# Array lifetime penalty from cell-to-cell field spread

**Student:** If the fields in the capacitors of a memory array scatter symmetrically about their mean, as many cells gain life as lose it. Why should the array fail earlier than an array of identical cells at the mean field?

**Lecturer:** Because the failure hazard is a convex function of the field, so the cells above the mean add more hazard than the cells below it remove. To turn that into a formula we need four premises.

1. A cell at constant field $E$ survives to time $t$ with the Weibull probability $\exp[-(t/h(E))^b]$. The slope $b>0$ is the same for all cells, and cells break down independently once their fields are given.
2. The scale life is $h(E)=h_0e^{-gE}$, where $h_0$ and the field acceleration $g>0$ are constants shared by all cells.
3. The fields are constant in time and are drawn independently from a Gaussian with mean $\bar E$ and standard deviation $s$. The law of premise 2 is applied over the whole Gaussian.
4. The array has $N$ cells and fails at the first breakdown, with no repair. Its life $t_P$ is the time by which a fraction $P$ of such arrays has failed, with $0<P<1$.

Angle brackets will denote an average over the field distribution.

## From one cell to the array

**Student:** Then I would average the scale life and put that average into the Weibull law.

**Lecturer:** The law of total probability tells us to average the survival probability instead. Write $h_{\rm id}=h_0e^{-g\bar E}$ for the scale life at the mean field. By premise 2, $h(E)=h_{\rm id}\,e^{-g(E-\bar E)}$. The cumulative hazard $x$ of a cell, defined as minus the logarithm of its survival probability, therefore splits into a time factor and a field factor:

$$x=\left(\frac{t}{h(E)}\right)^b=u\,w,\qquad u=\left(\frac{t}{h_{\rm id}}\right)^b,\qquad w=e^{bg(E-\bar E)}.$$

A cell picked at random survives with probability $\langle e^{-uw}\rangle$. The array survives if all its cells do, and by independence the probabilities multiply:

$$S_N(t)=\langle e^{-uw}\rangle^N. \tag{1}$$

Set $S_N(t_P)=1-P$ and take the $N$th root. The life is then fixed by

$$\langle e^{-u_Pw}\rangle=e^{-q},\qquad q=-\frac{\ln(1-P)}{N}, \tag{2}$$

where $u_P$ is the value of $u$ at $t_P$. The number $q$ is the hazard allowed per cell.

For identical cells at the mean field, $w=1$, so (2) gives $u_P=q$ and the reference life is

$$t_{\rm id}=h_{\rm id}\,q^{1/b}. \tag{3}$$

We want the ratio of the two lives at equal $N$ and $P$:

$$R=\frac{t_P}{t_{\rm id}}=\left(\frac{u_P}{q}\right)^{1/b}. \tag{4}$$

## The Gaussian average

**Student:** Equation (2) still has an exponential of an exponential under the average. How do you get $u_P$ out of it?

**Lecturer:** Through the first two moments of $w$, which I call $M_1=\langle w\rangle$ and $M_2=\langle w^2\rangle$. Put $E=\bar E+sz$, so that $z$ has the standard normal density $\varphi(z)=e^{-z^2/2}/\sqrt{2\pi}$. Then

$$w=e^{\lambda z},\qquad \lambda=bgs.$$

Completing the square, $\lambda z-z^2/2=\lambda^2/2-(z-\lambda)^2/2$, gives

$$e^{\lambda z}\varphi(z)=e^{\lambda^2/2}\,\varphi(z-\lambda). \tag{5}$$

The shifted density integrates to one, which yields $M_1$. Replacing $\lambda$ by $2\lambda$ yields $M_2$:

$$M_1=e^{\lambda^2/2},\qquad M_2=e^{2\lambda^2},\qquad K\equiv\frac{M_2}{M_1^2}=e^{\lambda^2}. \tag{6}$$

Now expand both sides of (2) to first order: $1-u_PM_1=1-q$. Hence $u_P=q/M_1$, and (4) takes the low-failure value

$$R_0=M_1^{-1/b}=\exp\left(-\frac{\lambda^2}{2b}\right)=\boxed{\exp\left(-\frac{b\,g^2s^2}{2}\right)}. \tag{7}$$

**Student:** The average contained $b^2$. Where did one factor of $b$ go?

**Lecturer:** At a fixed time the mean hazard is multiplied by $\exp(b^2g^2s^2/2)$. Hazard grows as $t^b$, so bringing it back to the allowed value means multiplying the time by that factor to the power $-1/b$.

## Bounding the low-failure step

**Student:** I do not accept the expansion. The Gaussian is unbounded, so however small $u$ is, some cells have $uw$ larger than one. For them $e^{-uw}$ is not close to $1-uw$.

**Lecturer:** Then we replace the expansion by inequalities. Use the mean hazard $m=uM_1$ as the time variable, so that

$$x=\frac{mw}{M_1},\qquad \langle x\rangle=m,\qquad \langle x^2\rangle=Km^2.$$

The cell survival $G(m)=\langle e^{-x}\rangle$ falls strictly from one to zero as $m$ grows, because $w>0$. Equation (2) thus has a single solution $m_P$, with $G(m_P)=e^{-q}$, and (4) becomes

$$R=R_0\left(\frac{m_P}{q}\right)^{1/b}. \tag{8}$$

For a lower bound, note that the convex function $e^{-x}$ lies on or above its tangent at $x=m$:

$$e^{-x}\ge e^{-m}\,[1-(x-m)].$$

The term $x-m$ averages to zero, so $G(m)\ge e^{-m}$. At the solution this reads $e^{-q}\ge e^{-m_P}$, which means $m_P\ge q$.

**Student:** That shows the life is at least what (7) predicts. It could still be far longer.

**Lecturer:** For the upper bound take the function $1-x+x^2/2-e^{-x}$. It vanishes at $x=0$, and its derivative $e^{-x}-1+x$ is non-negative by the tangent inequality at zero. So $e^{-x}\le1-x+x^2/2$ for every $x\ge0$, including the cells you objected to. Averaging gives

$$G(m)\le1-m+\tfrac12Km^2.$$

Insert the trial value $m_+=q(1+Kq)$:

$$G(m_+)\le1-q-Kq^2\left[1-\tfrac12(1+Kq)^2\right].$$

The square bracket is non-negative if $Kq\le\sqrt2-1$. In that case $G(m_+)\le1-q\le e^{-q}$, and since $G$ decreases, $m_P\le m_+$. With both bounds in (8),

$$R_0\le R\le R_0\,(1+Kq)^{1/b}\qquad\text{for }Kq\le\sqrt2-1. \tag{9}$$

At fixed $b$, the ratio $R/R_0$ therefore tends to one as $Kq$ tends to zero. The low-failure condition is

$$Kq=e^{b^2g^2s^2}\;\frac{-\ln(1-P)}{N}\ll1. \tag{10}$$

It restricts the hazard per cell, so a large array can satisfy it even at its median life, $P=1/2$.

**Student:** But (7) goes to zero as $b$ grows at fixed $gs$. Would a very sharp breakdown law really leave the array no life?

**Lecturer:** Equation (7) does not imply that. As $b$ grows, $K$ grows as $e^{b^2g^2s^2}$ and condition (10) is violated. The upper bound in (9) is then lost, and $R_0$ remains as a lower bound, whose proof placed no restriction on $Kq$.

## Which cells carry the penalty

**Student:** Let me return to averaging the scale life. Equation (5), with $-gs$ in place of $\lambda$, gives $\langle h\rangle=h_{\rm id}\,e^{g^2s^2/2}$. The average cell has improved. Is that not a contradiction?

**Lecturer:** Both statements hold, because they average different powers of $h$. The mean life of a Weibull cell is $\Gamma(1+1/b)\,h$, so the mean cell life does rise by your factor. The mean hazard is $t^b\langle h^{-b}\rangle$, which gives the most weight to short lives. The scale life that governs early failure is therefore

$$h_{\rm eff}=\langle h^{-b}\rangle^{-1/b}=h_0\exp\left[-g\left(\bar E+\tfrac12bgs^2\right)\right]. \tag{11}$$

Under condition (10), the array behaves like one of identical cells with the same slope $b$, at a field raised by $bgs^2/2$.

**Student:** Yet $N$ has dropped out of $R_0$, although a bigger array reaches further into the tail. Let $Q(z)$ be the standard normal probability of exceeding $z$, and define $z_*$ by $NQ(z_*)=1$. On average one cell lies beyond $z_*$, so I would expect a life ratio of $e^{-gsz_*}$.

**Lecturer:** That factor would apply if all $N$ cells sat at $z_*$. Your one cell has a raised hazard, but it competes with the summed hazard of all the others. By (5), the share of the mean hazard that comes from the interval $dz$ is

$$\frac{w\,\varphi(z)\,dz}{M_1}=\varphi(z-\lambda)\,dz. \tag{12}$$

This is a Gaussian of unchanged width, centred at $z=\lambda$, that is, at the field $\bar E+bgs^2$. Its centre does not depend on $N$, and the cells beyond $z_*$ supply the fraction $Q(z_*-\lambda)$ of the hazard. Array size still shortens the life through $q^{1/b}$ in (3), but that factor is common to both arrays and cancels in $R_0$.

**Student:** You have also averaged over many arrays. A particular chip has one frozen set of fields.

**Lecturer:** For frozen fields, premises 1 and 4 give the survival probability $\exp(-u\sum_iw_i)$. The sum of $N$ independent terms has mean $NM_1$ and variance $N(M_2-M_1^2)$. Its relative standard deviation from chip to chip is therefore

$$\delta=\sqrt{\frac{K-1}{N}}. \tag{13}$$

When $\delta\ll1$, Chebyshev's inequality shows that the hazard of a particular chip lies close to the mean hazard with high probability.

## From thickness to field

**Student:** Suppose the spread is one of dielectric thickness. Field is inversely proportional to thickness, so the two cannot both be Gaussian.

**Lecturer:** Then premise 3 holds to first order in the spread, and we can compute the difference. Let each cell be a uniform film of thickness $d=d_0(1-\varepsilon z)$ at a common voltage $V$, with $E=V/d$. Here $\varepsilon$ is the relative spread, and $z$ is a standard normal variable cut off at $|z|=z_c<1/\varepsilon$ and renormalised, which keeps $d$ positive. We assume that thickness acts through the field alone, leaving $h_0$, $g$ and $b$ unchanged. With the nominal field $E_n=V/d_0$,

$$E=\frac{E_n}{1-\varepsilon z}=E_n\,(1+\varepsilon z+\varepsilon^2z^2+\dots).$$

Keeping the linear term and dropping the cut-off gives premise 3 with $\bar E=E_n$ and $s=\varepsilon E_n$, so

$$R_0=\exp\left(-\tfrac12\,b\,g^2E_n^2\,\varepsilon^2\right). \tag{14}$$

For the comparison, notice that the proof of (9) used the finiteness of $M_1$ and $M_2$ and no other property of the Gaussian. It therefore also holds for the full reciprocal law, with $K$ taken from that law's moments and $R_0$ replaced by

$$R_d=\left\langle\exp\left[bg\left(\frac{E_n}{1-\varepsilon z}-\bar E\right)\right]\right\rangle^{-1/b},\qquad \bar E=\left\langle\frac{E_n}{1-\varepsilon z}\right\rangle. \tag{15}$$

## Numerical illustration

**Student:** Then take a ZrO₂ capacitor array at a nominal field of 1 MV/cm, with a thickness standard deviation of 2 percent. How much life does it lose?

**Lecturer:** We treat it as a model array of $N$ = 10⁹ cells, with its life defined at a failed fraction $P$ of 0.1 percent. Assume $b$ = 2, $g$ = 10 cm/MV and $h_0$ = 10¹⁹ s, and for (15) assume the cut-off $z_c$ = 10. The results belong to this model and are not measured properties of ZrO₂.

| Quantity | Value |
|---|---|
| Field spread $s=\varepsilon E_n$ | 20 kV/cm |
| $\lambda=bgs$ | 0.400 |
| Hazard multiplier $M_1$ | 1.083 |
| Moment ratio $K$ | 1.174 |
| Allowed hazard per cell $q$ | 1.00 × 10⁻¹² |
| Equivalent field increase $bgs^2/2$ | 4 kV/cm |
| Chip-to-chip hazard spread $\delta$ | 1.3 × 10⁻⁵ |
| Life of identical cells $t_{\rm id}$ | 14.4 years |
| Life ratio $R_0$ | 0.9608 |
| Life with spread $R_0t_{\rm id}$ | 13.8 years |

The product $Kq$ is 1.17 × 10⁻¹², so condition (10) is met. By (9), $R$ exceeds $R_0$ by a relative amount of at most about $Kq/b$, which is 5.9 × 10⁻¹³.

**Student:** And what becomes of my objections about the extreme cell and the reciprocal law?

**Lecturer:** The extreme cell lies at $z_*$ = 6.00, and your estimate would give a life ratio of 0.301. But the cells beyond that point supply a fraction of just 1.1 × 10⁻⁸ of the mean hazard, whose distribution is centred 0.400 standard deviations above the mean field.

For the reciprocal law, quadrature of (15) gives a mean field 0.40 kV/cm above the nominal one and $R_d$ = 0.9600. Relative to identical cells at the mean field, the array thus loses 4.00 percent of its life with Gaussian thickness, and 3.92 percent with the Gaussian field of equation (7).

Compared with your extreme-cell estimate $e^{-gsz_*}$, the life ratios $R_0$ and $R_d$ fall much more slowly as the thickness spread $\varepsilon$ grows, here at fixed $E_n$ = 1 MV/cm, $b$ = 2, $g$ = 10 cm/MV, $N$ = 10⁹ and $z_c$ = 10. Their loss starts quadratically in $\varepsilon$, whereas that of your estimate starts linearly. The two nearly coincide at the marked spread of 2 percent, and at larger spreads the reciprocal law gives a somewhat shorter life than the Gaussian field.

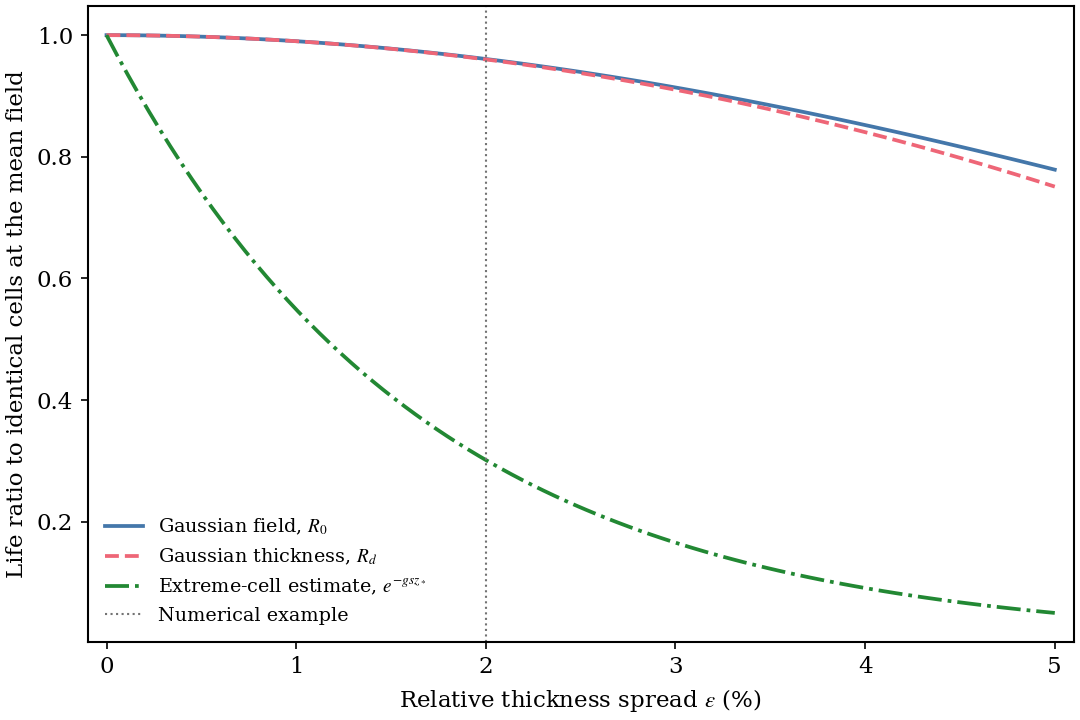

